# Why holes survive at the contact

The short diode of the textbooks has a simple picture: minority carriers enter a thin neutral layer at the junction edge, diffuse across it and disappear at the metal. Their excess density is a straight line that ends at zero. The diode below is a close relative, a model calculation at 450 K with values close to those of gallium arsenide, under forward bias. Its n side is thin too, but its contact removes holes at a finite rate. The lower drawing magnifies that side a hundredfold in length; follow the salmon line to its right-hand end.

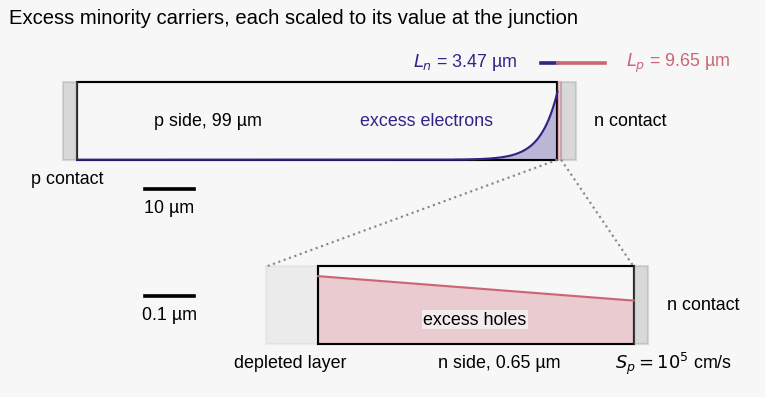

## What carries over: the straight line

The line is straight for the same reason as in the textbook diode. In the upper drawing, the salmon bar marks the hole diffusion length $L_p$, the distance over which recombination in the semiconductor would make itself felt. The bar starts at the edge of the n side and runs far out beyond the contact. Holes cross the layer long before most of them could recombine inside it, so nearly the same current flows through every plane, and a constant diffusion current needs a constant slope.

The line also shows where the holes end up. Call the excess hole density at the junction edge $p_0$ and at the contact $p_c$. With a lifetime of $8\times10^{-8}$ s and a width $w_n = 0.65$ µm, the layer itself can remove at most

$$\frac{p_0 w_n}{\tau_p} = p_0 \times \frac{0.65\times10^{-4}\ \text{cm}}{8\times10^{-8}\ \text{s}} \approx p_0 \times 800\ \text{cm/s}.$$

The contact removes $S_p p_c$, where $S_p = 10^5$ cm/s is its recombination velocity. Compare the two ends of the salmon line: the right end stands higher than half the left end. The contact therefore takes more than $p_0 \times 50\,000$ cm/s, over sixty times what the layer can manage. As in the textbook case, almost every hole that enters the n side recombines at the contact.

## What changes: the end of the line

The contact does nearly all the removing, and yet a large excess remains right in front of it. The two facts belong together. A finite $S_p$ means that the removal rate is proportional to the density present. If the excess at the contact were zero, nothing would be removed there, while holes kept arriving down the slope. They would pile up. As $p_c$ rises, removal speeds up and the slope that feeds the contact becomes flatter, until the two rates agree:

$$D_p\,\frac{p_0-p_c}{w_n} = S_p\,p_c .$$

Here $D_p = 11.6$ cm²/s is the hole diffusion coefficient. The balance is stable: with too many holes at the contact, removal exceeds supply; with too few, supply exceeds removal.

The ideal contact is the limit of very large $S_p$, where a vanishing density is enough to carry the current. Its line would start at the same height in the drawing and fall all the way to the lower edge of the box. Since the current follows the slope, you can read the cost of the real contact directly: the fraction of its starting height that the salmon line loses on its way across is the fraction of the ideal hole current that flows.

Now lay a ruler along the line and extend it past the contact. It reaches zero at a distance

$$\frac{D_p}{S_p} = \frac{11.6\ \text{cm}^2/\text{s}}{10^5\ \text{cm/s}} = 1.16\ \text{µm}$$

beyond the metal's edge. No holes diffuse out there; the length is a way of expressing how hard the contact is to get through. For the current, the diode behaves like one with an ideal contact and an n side $0.65 + 1.16 = 1.81$ µm wide.

This changes what thinning the layer can achieve. With an ideal contact, halving $w_n$ doubles the hole current at a fixed junction voltage. Here the effective width only shrinks from 1.81 to $0.325 + 1.16 = 1.485$ µm, and the current grows by about 22 %. The line in the thinner layer would end higher still. In the limit of a very thin layer it would be almost flat, with the current set by the contact alone.

The p side shows the opposite limit. The blue curve has sunk to the baseline far from the p contact, because that side is about 29 electron diffusion lengths $L_n$ wide. Even a contact that reflected every electron would find less than $10^{-12}$ of the junction excess in front of it. The electrons vanish inside the semiconductor, and the quality of their contact makes no difference to their current.

One construction covers both sides. Draw the tangent to each profile at the junction edge and see how far away it reaches zero: for the electrons after $L_n$, for the holes after $w_n + D_p/S_p$. That distance, for a given excess at the junction edge and a given diffusion coefficient, fixes the current. On the long side it is set by the lifetime, on the short side by the width and the contact together, and in this diode the contact contributes the larger part.

The run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
